Early stress growth at a junction of unequal wires

Several metal arms meet at a node. A current is switched on at time t = 0, and electromigration moves atoms along every arm. While each arm can be treated as endless, the stress at the node is

σ(node, t) − σ_T = 2 √(t/π) · [Σ A_i κ_i G_i] / [Σ A_i √κ_i].

Here σ_T is the stress before switch-on, A_i the cross-section of arm i, κ_i its stress diffusivity and G_i its electron-wind driving term. This page derives the formula, finds the first correction for arms of finite length, and applies the result to a bamboo aluminium segment that meets a polycrystalline one.

1. Conventions

• Each arm has its own coordinate x, which is 0 at the node and grows outward.
• σ is the hydrostatic stress, positive in tension.
• J_i is the number of atoms crossing unit area per unit time, positive outward.
• j_i is the current density of arm i, counted positive when electrons flow away from the node and negative when they flow toward it.
• e is the positive elementary charge. Z* is a positive number, and the wind force on an atom points along the electron flow.
• Ω is the atomic volume. The unit of resistance is spelled out as ohm.

2. Premises

P1. Temperature T, cross-section A_i, resistivity ρ, Z* and the effective atomic diffusivity D_i are constant along each arm and in time. D_i is averaged over the whole cross-section, so it includes grain boundaries, interfaces and lattice.
P2. The metal is cubic and linearly elastic. Rigid surroundings hold it, so its total strain does not change after t = 0. Atoms added to or removed from a region change its stress-free size equally in all three directions.
P3. Terms of second order in the strain are dropped.
P4. The stress is continuous at the node, and the node itself stores no atoms.
P5. At t = 0 the stress is σ_T everywhere.
P6. The arms are endless, and the stress change σ − σ_T vanishes far from the node. Section 8 replaces this premise.

3. From added atoms to stress

Let θ be the fraction of atoms added to a small region since t = 0. Without constraint the region would grow by the linear strain θ/3 in each direction. By P2 the total strain stays unchanged, so the elastic strain changes by −θ/3 in each direction.

For equal strains ε along the three cube axes, a cubic crystal has the normal stress (C11 + 2·C12) ε on each axis and no shear stress. Setting ε = −θ/3 gives

σ − σ_T = −B θ, with B = (C11 + 2·C12)/3.   (1)

B is the bulk modulus. Equal strain in three perpendicular directions is the same strain in any rotated axes, so (1) does not depend on the orientation of a grain. A bamboo arm and a polycrystalline arm of the same metal therefore share one B.

4. From forces to a diffusion equation

When an atom is inserted at a boundary under the normal stress σ, the two sides move apart and the tension does the work Ωσ. To first order, the chemical potential of an atom is therefore μ = μ₀ − Ωσ. The force from a stress gradient is −∂μ/∂x = Ω ∂σ/∂x, which pulls atoms toward higher tension. The electron wind adds the force e Z* ρ j_i.

By the Nernst–Einstein relation, an atom under a force f drifts at the velocity D_i f/(kT), where k is Boltzmann's constant. With 1/Ω atoms per unit volume, the flux is

J_i = (D_i/(Ω kT)) (Ω ∂σ/∂x + e Z* ρ j_i) = (D_i/(kT)) (∂σ/∂x + G_i),   (2)

with

G_i = e Z* ρ j_i/Ω.   (3)

G_i has the unit of a stress gradient. It is positive when electrons flow away from the node.

Conservation of atoms reads ∂θ/∂t = −Ω ∂J_i/∂x. Together with (1) this becomes ∂σ/∂t = BΩ ∂J_i/∂x: where more atoms leave than arrive, tension rises. Inserting (2), with G_i constant along the arm, gives

∂σ/∂t = κ_i ∂²σ/∂x², with κ_i = D_i B Ω/(kT).   (4)

The wind has dropped out of the equation inside the arm. It acts through the condition at the node.

5. The conditions at the node

Write s_i(x, t) = σ − σ_T in arm i. By P4, all s_i have the same value at x = 0, and the atoms leaving the node add up to zero:

Σ A_i J_i = 0 at x = 0.

From (2) and (4), J_i = κ_i (∂s_i/∂x + G_i)/(BΩ). The factor BΩ is common to all arms and cancels, which leaves

Σ A_i κ_i (∂s_i/∂x + G_i) = 0 at x = 0.   (5)

The shared modulus enters at this point. With different moduli B_i, each term of (5) would carry an additional factor 1/B_i.

The problem has one solution. Let d_i be the difference between two solutions. It obeys (4), starts at zero, is continuous at the node and satisfies Σ A_i κ_i ∂d_i/∂x = 0 there, because the G_i cancel. Multiply (4) for d_i by A_i d_i, integrate over the arm by parts and add the arms:

d/dt Σ (A_i/2) ∫ d_i² dx = −d(0, t) Σ A_i κ_i ∂d_i/∂x|₀ − Σ A_i κ_i ∫ (∂d_i/∂x)² dx.

The first term on the right is zero and the second is not positive. The sum on the left starts at zero and cannot be negative, so it stays zero and all d_i vanish. Any function that meets all the conditions is thus the solution.

6. One profile for all arms

Introduce the scaled distance y = x/√κ_i in each arm. Equation (4) then has the same form everywhere, ∂s/∂t = ∂²s/∂y². This suggests trying one common function,

s_i(x, t) = u(x/√κ_i, t).   (6)

Continuity at the node is then satisfied, since every arm has the value u(0, t) there. The gradients are ∂s_i/∂x = (1/√κ_i) ∂u/∂y, so (5) becomes

(Σ A_i √κ_i) ∂u/∂y|₀ + Σ A_i κ_i G_i = 0.

Hence

−∂u/∂y = K at y = 0, with K = [Σ A_i κ_i G_i]/[Σ A_i √κ_i].   (7)

K does not depend on time. The junction of many arms has been reduced to one half-line with a constant gradient at its end.

Let v = −∂u/∂y. Differentiating the equation for u shows that v obeys ∂v/∂t = ∂²v/∂y². It starts at zero, equals K at y = 0 and vanishes far away. These conditions contain no fixed length, so try v = K g(η) with η = y/(2√t). Then

∂v/∂t = −K η g′/(2t) and ∂²v/∂y² = K g″/(4t).

Equating the two gives g″ + 2η g′ = 0, so g′ is proportional to exp(−η²). With g(0) = 1 and g → 0 for large η, the result is g = erfc η, the complementary error function. Thus

v = K erfc(y/(2√t)).   (8)

Because u vanishes far away, u(y, t) is the integral of v from y to infinity. Integration by parts, with the derivative of erfc z equal to −(2/√π) exp(−z²), gives

∫ from η to ∞ of erfc z dz = E(η), with E(η) = exp(−η²)/√π − η erfc η.   (9)

Since dy = 2√t dη,

u(y, t) = 2√t K E(y/(2√t)).   (10)

This u obeys the diffusion equation, because ∂u/∂t is the integral of ∂²v/∂y² from y to infinity, which is −∂v/∂y = ∂²u/∂y². It also starts at zero for y > 0 and satisfies (7). By the argument of section 5 it is the solution.

7. The node stress and what it says

At the node η = 0 and E(0) = 1/√π. Equations (7) and (10) give

σ(node, t) − σ_T = 2 √(t/π) · [Σ A_i κ_i G_i]/[Σ A_i √κ_i].   (11)

Check by counting atoms. Far from the node the stress gradient vanishes, and arm i carries the outward flux κ_i G_i/(BΩ). By time t the network around the node has therefore lost t Σ A_i κ_i G_i/(BΩ) atoms. By (1), the same loss is Σ A_i ∫ s_i dx/(BΩ). The integral of E from 0 to infinity is 1/4, so ∫ u dy = K (2√t)² · 1/4 = Kt and ∫ s_i dx = √κ_i K t. The second count gives K t Σ A_i √κ_i/(BΩ), which by (7) equals the first.

A weighted mean. For a single arm, (11) reduces to 2√(κt/π) G, the stress change at a blocked end. For several arms, write A_i κ_i G_i = (A_i √κ_i)(√κ_i G_i). Then

σ(node, t) − σ_T = Σ w_i b_i, with b_i = 2√(κ_i t/π) G_i and w_i = A_i √κ_i/Σ A_k √κ_k.   (12)

Each b_i is the stress change arm i would produce if it ended at the node alone. The weights w_i are positive and add up to 1.

Two arms in series. Let a current of magnitude I run through two arms, with electrons flowing from arm 1 to arm 2. Then A₁j₁ = −I and A₂j₂ = +I. If both arms share Z*, ρ and Ω, (11) becomes

σ(node, t) − σ_T = 2 √(t/π) · (e Z* ρ I/Ω) (κ₂ − κ₁)/(A₁√κ₁ + A₂√κ₂).   (13)

Three consequences follow.

• The sign is set by κ₂ − κ₁. Tension grows when electrons pass from the slow arm to the fast one, because, far from the node, the wind carries more atoms outward through the fast arm than it brings inward through the slow arm. Reversing the current reverses the sign.
• A change of width alone gives no stress change at the node in this model. If κ₁ = κ₂, the numerator is zero for any A₁ and A₂: the wider arm has a lower current density, but the same total wind-driven atom flow.
• For equal cross-sections A, let G = e Z* ρ I/(ΩA). Since κ₂ − κ₁ = (√κ₂ − √κ₁)(√κ₂ + √κ₁), the stress change is 2√(t/π) G (√κ₂ − √κ₁).

8. The first echo from a far end

Now let arm i end at x = L_i, where no atoms pass. This replaces P6 by J_i = 0 at x = L_i, or ∂s_i/∂x = −G_i there. The Laplace transform, the integral of exp(−pt) s_i over t from 0 to infinity, turns (4) into p s̄_i = κ_i s̄_i″, because s_i starts at zero. With q_i = √(p/κ_i) and the common node value S(p), the solution is

s̄_i = S cosh(q_i(L_i − x))/cosh(q_i L_i) − (G_i/p) sinh(q_i x)/(q_i cosh(q_i L_i)).

It equals S at x = 0 and has the slope −G_i/p at x = L_i. Its slope at the node is −S q_i tanh(q_i L_i) − (G_i/p) sech(q_i L_i). The transform of (5) then gives

S(p) = p^(−3/2) · [Σ A_i κ_i G_i (1 − sech(q_i L_i))]/[Σ A_i √κ_i tanh(q_i L_i)].   (14)

For endless arms, sech → 0 and tanh → 1, so S = K p^(−3/2), the transform of 2√(t/π) K.

Define the scaled length ℓ_i = L_i/√κ_i, so that q_i L_i = ℓ_i √p. For large p, which governs early times,

sech(ℓ_i√p) = 2 exp(−ℓ_i√p) − …,
tanh(ℓ_i√p) = 1 − 2 exp(−2ℓ_i√p) + ….

Let arm m have the smallest scaled length, with no tie, and let G_m ≠ 0. The first correction to S is then

−2 [A_m κ_m G_m/Σ A_i √κ_i] p^(−3/2) exp(−ℓ_m√p).

Its inverse follows from section 6. On the endless half-line with end gradient −K, the transform of u is K p^(−3/2) exp(−y√p), while u itself is (10). So p^(−3/2) exp(−ℓ√p) belongs to 2√t E(ℓ/(2√t)). Dividing by the stress change (11), where Σ A_i κ_i G_i ≠ 0, gives the relative correction

r = −2√π · [A_m κ_m G_m/Σ A_i κ_i G_i] · E(L_m/(2√(κ_m t))).   (15)

Diffusion has no sharp arrival time: r differs from zero at every t > 0. The arm lengths enter (14), and with it every correction to (11), through the scaled lengths ℓ_i = L_i/√κ_i.

9. Illustration: bamboo segment into polycrystalline segment

Arm 1 is a bamboo aluminium segment and arm 2 a polycrystalline one. Electrons flow from arm 1 to arm 2.

Given conditions
• temperature T = 500 K, time t = 1800 s, current I = 1.2 × 10⁻³ A
• thickness of both arms 400 nm; widths 300 nm (arm 1) and 1000 nm (arm 2)
• lengths 30 µm (arm 1) and 100 µm (arm 2), with blocked far ends

Compiled values (room temperature, listed by D. N. Blaschke)
• C11 = 106.75 GPa, C12 = 60.41 GPa

Assumed model parameters
• D₁ = 10⁻¹⁷ m²/s and D₂ = 10⁻¹⁵ m²/s
• Z* = 4, ρ = 4 × 10⁻⁸ ohm m and Ω = 0.017 nm³ in both arms
• initial stress σ_T = 100 MPa
• the room-temperature elastic constants are used at T

The results are therefore those of the model.

Step 1, modulus. Equation (1) gives B = 75.9 GPa.

Step 2, stress diffusivities. Equation (4) gives κ₁ = 1.87 × 10⁻¹⁵ m²/s and κ₂ = 1.87 × 10⁻¹³ m²/s.

Step 3, driving terms. The current densities are j₁ = −1.00 × 10⁶ A/cm² and j₂ = 3.00 × 10⁵ A/cm². Equation (3) gives G₁ = −15.1 MPa/µm and G₂ = 4.52 MPa/µm. G₁ is negative because electrons flow toward the node in arm 1.

Step 4, blocked-end stress changes and weights. From (12), b₁ = −31.2 MPa with weight w₁ = 0.0291, and b₂ = 93.6 MPa with weight w₂ = 0.971. The polycrystalline arm has the larger weight.

Step 5, node stress. The weighted sum gives

σ(node, t) − σ_T = 90.0 MPa,

and the node stress is σ = 190 MPa. The change is tensile, as (13) requires for κ₂ > κ₁.

Step 5 gives the peak of the stress profile, which is plotted here from (6) and (10) for endless arms at 200 s, 800 s and 1800 s, with T = 500 K, I = 1.2 × 10⁻³ A and the other parameters as listed above. The stress change is largest at the node and falls off over a much shorter distance in the bamboo arm than in the polycrystalline one. As time passes, the peak grows and the profile spreads into both arms.

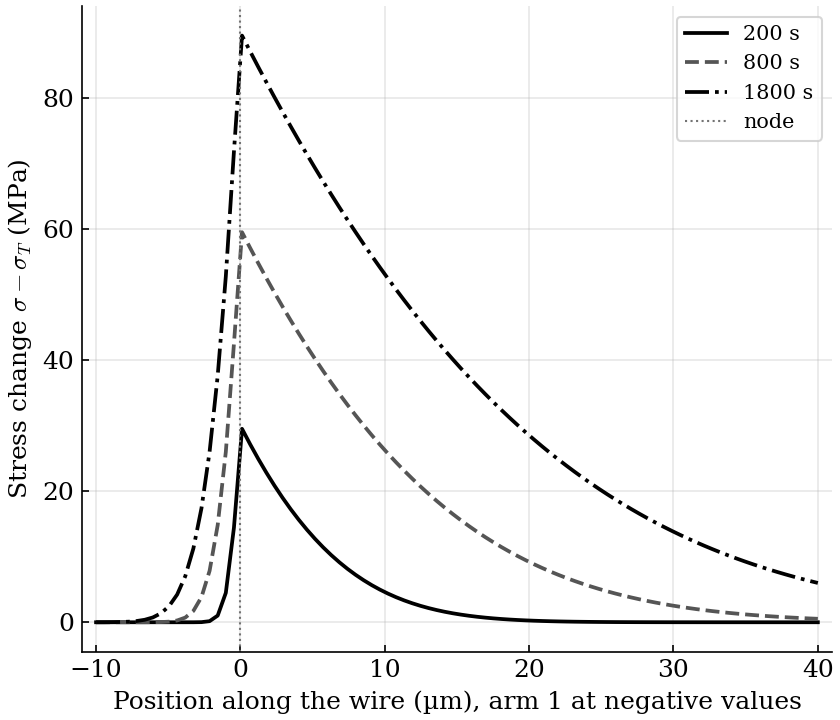

Step 6, atom balance. By (2) and (7), the flow through the node from arm 1 into arm 2 is A₂J₂ = 1.02 × 10⁴ atoms per second. The flux in arm 1 gives the same flow with the opposite outward sign.

Step 7, far ends. Arm 2 has the smaller scaled length, with L₂/(2√(κ₂t)) = 2.73. Equation (15) gives r = −6.8 × 10⁻⁵, so the first echo lowers the stress change by less than one part in a thousand. The scaled length of arm 1 is more than twice that of arm 2, so every later term in the expansion of (14) has an exponent at least twice as large as that of the first echo.

For this model junction, the early-time law gives a tensile stress rise of 90.0 MPa after 1800 s.